# Racetrack width from secondary-electron gyration in an arched field

## Setup and conventions

I want the width of the ring that secondary electrons mark out on a planar magnetron target. The target carries a magnetic arch. I work on a straight section of the racetrack, where nothing depends on the coordinate along the track.

My coordinates are:

- $x$ runs along the target surface, across the arch, with $x=0$ on the arch axis;
- $y$ runs along the track;
- $z$ points from the target into the plasma, with the target surface at $z=0$.

The field lines are arcs of circles in the $xz$ plane. Their common centre lies behind the surface at $x=0$, $z=-d$. With $\rho=\sqrt{x^2+(z+d)^2}$ and a uniform field strength $B$, the field is

$$B_x=B\,\frac{z+d}{\rho},\qquad B_y=0,\qquad B_z=-B\,\frac{x}{\rho}.$$

On the axis it is parallel to the target. The line that touches the target there has radius $d$.

The target is at potential $-V$ relative to the plasma. The voltage drops across a sheath that I first take to be infinitely thin, with its electric field along $z$. The plasma beyond it is at uniform potential. A secondary electron starts at rest on the axis, at $x=0$, $z=0$. It makes no collisions, and its motion is non-relativistic. Its charge is $-e$ and its mass is $m$.

Energy conservation across the sheath gives the speed $v$ on the plasma side, and I use it to define a length $r$:

$$v=\sqrt{\frac{2eV}{m}},\qquad r=\frac{mv}{eB}=\frac{1}{B}\sqrt{\frac{2mV}{e}}.$$

**What I call the ring.** It is the strip of target whose field lines are accessible to this electron. Its width is $w$. The two routes below give "accessible" two different meanings: crossed by the orbit in the first, permitted by the conserved quantities in the second. Each route has to find its own outermost line.

**What I call $R_c$.** It is the radius of curvature of that outermost line. The claim is

$$\boxed{\,w=2\sqrt{2R_c r-r^2}\,},\qquad r<R_c .$$

## Route 1: follow the orbit, then cut the arc

### The orbit on the axis

In the plane $x=0$ the field is $B\hat{x}$. The magnetic force $-e\,\mathbf v\times\mathbf B$ then has no $x$ component, so an electron that starts there with $v_x=0$ stays in the plane. With $\omega=eB/m$, its equations of motion on the plasma side of the sheath are

$$\dot v_y=-\omega v_z,\qquad \dot v_z=\omega v_y .$$

The electron leaves the sheath with $v_y=0$ and $v_z=v$. The solution is

$$v_y=-v\sin\omega t,\qquad v_z=v\cos\omega t .$$

I integrate once more, from $y=z=0$:

$$y=-\frac{v}{\omega}(1-\cos\omega t),\qquad z=\frac{v}{\omega}\sin\omega t .$$

This is a semicircle of radius $v/\omega=r$, with its centre on the target surface at $y=-r$. The electron is highest at $\omega t=\pi/2$, where

$$z_{\max}=r .$$

It comes back to the surface at $\omega t=\pi$, displaced by $-2r$ along the track. There it has $v_y=0$ and $v_z=-v$. The sheath slows it to rest at the target and sends it out again with $v_z=+v$, so the same semicircle repeats. The secondary hops along the track, and every hop has height $r$.

### From height to width

During a hop the electron crosses the field lines whose tops lie between $z=0$ and $z=r$. The outermost of them has its top at height $r$. Its radius is $R_c$ by definition, so its centre is at depth

$$d=R_c-r .$$

The equation of this line is

$$x^2+(z+R_c-r)^2=R_c^2 .$$

It meets the target where $z=0$:

$$x^2=R_c^2-(R_c-r)^2=2R_c r-r^2 .$$

The two feet are at $x=\pm\sqrt{2R_c r-r^2}$. The lower lines have radii between $d$ and $R_c$, and their feet at $\pm\sqrt{\rho^2-d^2}$ fill the strip between these two points. Its width is

$$w=2\sqrt{2R_c r-r^2}.$$

This completes the first derivation. In it, $r$ is the height of a solved trajectory and $w$ is the chord of an arc that rises by $r$.

## Route 2: conserved momentum and the flux through the target

Here I solve for no trajectory. I ask which points on the target the conserved quantities allow, and I find the edge from the magnetic flux that enters the target.

### The conserved momentum

The $y$ component of the force law for an electron anywhere in the arch is

$$m\dot v_y=-e\,(v_zB_x-v_xB_z),$$

since the electric field has no $y$ component. I introduce a flux function $A(x,z)$ with

$$B_x=-\frac{\partial A}{\partial z},\qquad B_z=\frac{\partial A}{\partial x}.$$

Such a function exists because the field has no divergence and does not depend on $y$. Substitution gives

$$m\dot v_y=e\left(v_z\frac{\partial A}{\partial z}+v_x\frac{\partial A}{\partial x}\right)=e\,\frac{dA}{dt}.$$

Therefore

$$P=mv_y-eA$$

is constant along the motion, including each passage through the sheath. It is the canonical momentum along the track.

Along a field line $A$ does not change, because $\mathbf B\cdot\nabla A=-\partial_zA\,\partial_xA+\partial_xA\,\partial_zA=0$. A value of $A$ therefore labels a field line.

### The limit on flux

The electron starts at rest at the origin, so $P=-eA(0,0)$. At any later point

$$mv_y=e\,[A(x,z)-A(0,0)] .$$

On the plasma side of the sheath its speed is $v$, hence $|v_y|\le v$ and

$$|A(x,z)-A(0,0)|\le\frac{mv}{e}.$$

This condition is also sufficient for a point to be permitted. If it holds, the momentum law fixes $v_y$, and the remaining $v_x^2+v_z^2=v^2-v_y^2$ is not negative.

I now apply it just outside the target surface. There the difference in $A$ is the integral of the normal field from the axis to the point $x$:

$$A(x,0)-A(0,0)=\int_0^x B_z(x',0)\,dx' .$$

The edge $x_e>0$ of the permitted strip therefore satisfies

$$\int_0^{x_e}|B_z(x',0)|\,dx'=\frac{mv}{e}.$$

In words, the flux into the target between the axis and the edge, per unit length of track, equals the electron's momentum divided by its charge.

### Solving for the edge

For the circular arch,

$$\int_0^{x_e}\frac{B\,x'}{\sqrt{x'^2+d^2}}\,dx'=B\left(\sqrt{x_e^2+d^2}-d\right).$$

I set this equal to $mv/e=Br$:

$$\sqrt{x_e^2+d^2}=d+r .$$

The left side is the radius of the field line that ends at the edge. That is the outermost permitted line, so its radius is $R_c$, and

$$R_c=d+r .$$

Solving for the edge gives

$$x_e^2=R_c^2-d^2=R_c^2-(R_c-r)^2=2R_c r-r^2 .$$

By the symmetry $x\to-x$ the other edge is at $-x_e$. The width is

$$w=2x_e=2\sqrt{2R_c r-r^2},$$

as in Route 1. In this derivation $r$ enters as a momentum expressed through $B$, and the height of the orbit is not used.

## The narrow-orbit limit and its scaling

I take out the leading factor:

$$w=2\sqrt{2R_c r}\,\sqrt{1-\frac{r}{2R_c}} .$$

For $r\ll R_c$ the second root tends to one. With the expression for $r$ inserted, the limiting width is

$$w_0=2\sqrt{2R_c r}=2^{7/4}\,R_c^{1/2}\left(\frac{mV}{e}\right)^{1/4}B^{-1/2}.$$

At fixed $R_c$ it scales as $V^{1/4}B^{-1/2}$. Since $r\propto V^{1/2}B^{-1}$, both exponents come from the square root of $r$.

At finite $r/R_c$ I have to say what is held fixed, because $R_c$ belongs to the outermost line and that line moves when $r$ changes.

**$R_c$ held.** The logarithmic slope is

$$\frac{d\ln w}{d\ln r}=\frac{R_c-r}{2R_c-r}<\frac12 .$$

**$d$ held.** This describes a target and a field pattern that stay in place. I write $2R_c r-r^2=2dr+r^2$ and find

$$\frac{d\ln w}{d\ln r}=\frac{d+r}{2d+r}>\frac12 .$$

The two slopes lie on either side of $1/2$ and meet there as $r\to0$. The exponent of $V$ is half the slope, and the exponent of $B$ is minus the slope.

## Numbers for the aluminium target

The target is aluminium at $V=$ 450 V, with $B=$ 20 mT and $R_c=$ 3 cm. No property of the metal enters, because the electron is assumed to start at rest. The arch is the model field defined above.

| Quantity | Value |
|---|---|
| speed $v$ after the sheath | 1.26 × 10⁷ m/s |
| gyroradius $r$ | 3.58 mm |
| depth $d=R_c-r$ of the centre | 26.4 mm |
| ratio $r/R_c$ | 0.119 |
| ring width $w$ | 28.4 mm |
| limiting form $w_0$ | 29.3 mm |

The limiting form is larger than $w$ by 3.12 %. The slope $d\ln w/d\ln r$ is 0.468 with $R_c$ held and 0.532 with $d$ held.

For finite changes I start from this operating point and double either the voltage or the field. The entries are the new width divided by the old one.

| Change | $R_c$ held | $V^{1/4}B^{-1/2}$ law | $d$ held |
|---|---|---|---|
| $V\to2V$ | 1.17 | 1.19 | 1.20 |
| $B\to2B$ | 0.718 | 0.707 | 0.696 |

In both rows the power law lies between the other two columns. With $d$ held, the ring responds more strongly than the law says.

How far does the ring width depart from the $B^{-1/2}$ law when the field moves away from the operating point? The plot shows $w$ against $B$ at $V=$ 450 V, with either $R_c=$ 3 cm or $d=$ 26.4 mm held, and the power law drawn through the same point at 20 mT. Towards weak fields the three curves fan out, with the width at fixed $d$ above the law and the width at fixed $R_c$ below it; above the operating field the order is reversed and the curves stay close together.

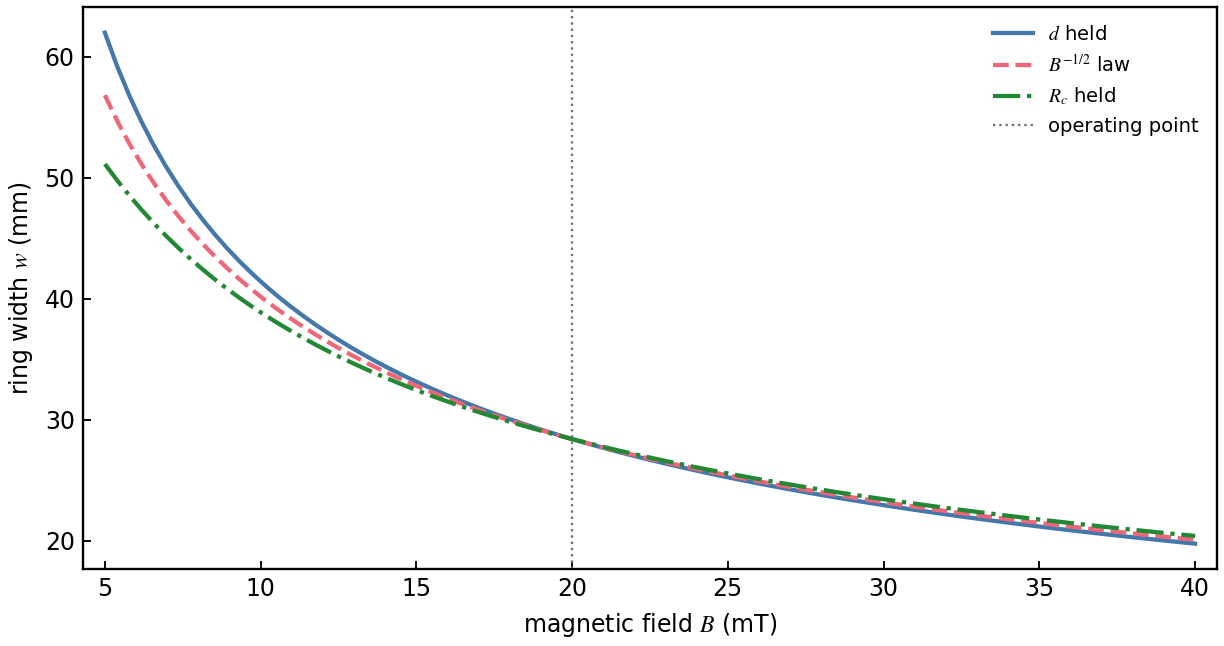

## What each route assumes

### Shared premises

Both routes use a straight track, a collisionless electron, a steady sheath field along $z$ and a start at rest on the axis. Two of these premises have consequences that I can work out.

**Start on the axis.** Suppose the electron starts at $x_0$ instead, on the line of radius $\rho_0=\sqrt{x_0^2+d^2}$. The argument of Route 2 then allows radii up to $\rho_0+r$. For a start at the edge of the ring, $\rho_0=R_c$, and the new edge satisfies

$$x^2=(R_c+r)^2-(R_c-r)^2=4R_c r .$$

The permitted strip is then $4\sqrt{R_c r}$ wide, which is 41.4 mm here. The boxed width therefore belongs to secondaries released on the axis. It does not bound the motion of those released elsewhere.

**Start at rest.** Let the electron start with kinetic energy $W_0=\tfrac12mu^2$, directed along $+y$. On the plasma side its speed is $\sqrt{v^2+u^2}$, and the momentum law reads $v_y=u-\omega(\rho-d)$. The largest value of $\rho-d$ occurs at $v_y=-\sqrt{v^2+u^2}$:

$$r'=r\left(\sqrt{1+\varepsilon}+\sqrt{\varepsilon}\right),\qquad \varepsilon=\frac{W_0}{eV}.$$

The correction begins with $\sqrt\varepsilon$, so a small starting energy counts for more than its share of $eV$. For an assumed $W_0=$ 4 eV, $\varepsilon$ is 0.00889 and $r'/r$ is 1.10. With $d$ held, the width $2\sqrt{2dr'+r'^2}$ becomes 29.9 mm.

### Route 1

**Meaning of access.** Route 1 counts a field line as accessible if the orbit crosses it. The orbit itself stays at $x=0$. The step from its height to the width $w$ is therefore a step along field lines, and it rests on the definition of the ring.

**Field strength.** The semicircle requires a uniform $B$ on the axis between $z=0$ and $z=r$. The chord requires the outermost line to be a circular arc down to the target. The shape of the lower lines does not affect the position of its feet.

**Sheath thickness.** The semicircle also requires a thin sheath, but the height $r$ survives a finite one under a mild condition. Let $U(z)$ be the potential measured from the target, rising from zero to $V$ at $z=s$. On the axis $\dot v_y=-\omega\dot z$ still holds, so $v_y=-\omega z$, and energy conservation gives

$$v_z^2=\frac{2eU(z)}{m}-\omega^2z^2=v^2\left[\frac{U(z)}{V}-\frac{z^2}{r^2}\right].$$

If $U$ is concave and $s<r$, then $U/V\ge z/s>z^2/r^2$ for $0<z\le s$. The electron leaves the sheath, and it turns at $z=r$ as before.

### Route 2

**Meaning of access.** Route 2 counts a point as accessible if energy and $P$ permit it. It does not claim that a given electron gets there. An electron started at rest exactly on the axis does not, since Route 1 shows that it stays at $x=0$. The strip is the set of permitted points, and the conservation laws exclude everything beyond it.

**Sheath thickness.** With a sheath of thickness $s<r$, the kinetic energy is nowhere larger than $eV$, so the bound $\rho\le R_c$ remains. The permitted strip in the plasma now lies at $z=s$, and its width is

$$w_s=2\sqrt{R_c^2-(d+s)^2}.$$

For an assumed $s=$ 0.5 mm this is 26.5 mm. The feet of the outermost line on the target stay a distance $w$ apart.

**Field strength.** The flux condition holds for any arch that is symmetric in $x$, independent of $y$ and has $B_z$ of one sign on each side of the axis. The uniform strength enters when I evaluate the integral. That choice has a price: the curl of the model field is

$$\frac{\partial B_x}{\partial z}-\frac{\partial B_z}{\partial x}=\frac{B}{\rho},$$

so it needs a current density $B/(\mu_0\rho)$ along $y$. A current-free arch with the same circular lines has strength $Bd/\rho$, where $B$ is now the value at the target surface on the axis. The flux condition becomes

$$\int_0^{x_e}\frac{B\,d\,x'}{x'^2+d^2}\,dx'=\frac{Bd}{2}\ln\left(1+\frac{x_e^2}{d^2}\right)=Br,$$

and its solution gives the width

$$w_{\rm cf}=2d\sqrt{e^{2r/d}-1}.$$

Here $e$ under the root is the base of natural logarithms. For small $r/d$ this becomes $2\sqrt{2dr}$, so the scaling $V^{1/4}B^{-1/2}$ at fixed $d$ does not depend on which of the two strengths I choose. With the same $d$ and the same surface field as in the table, the current-free width is 29.5 mm, against 28.4 mm for uniform strength. It is larger because the field weakens with distance from the centre, and the electron must cross more of it to use up the same flux.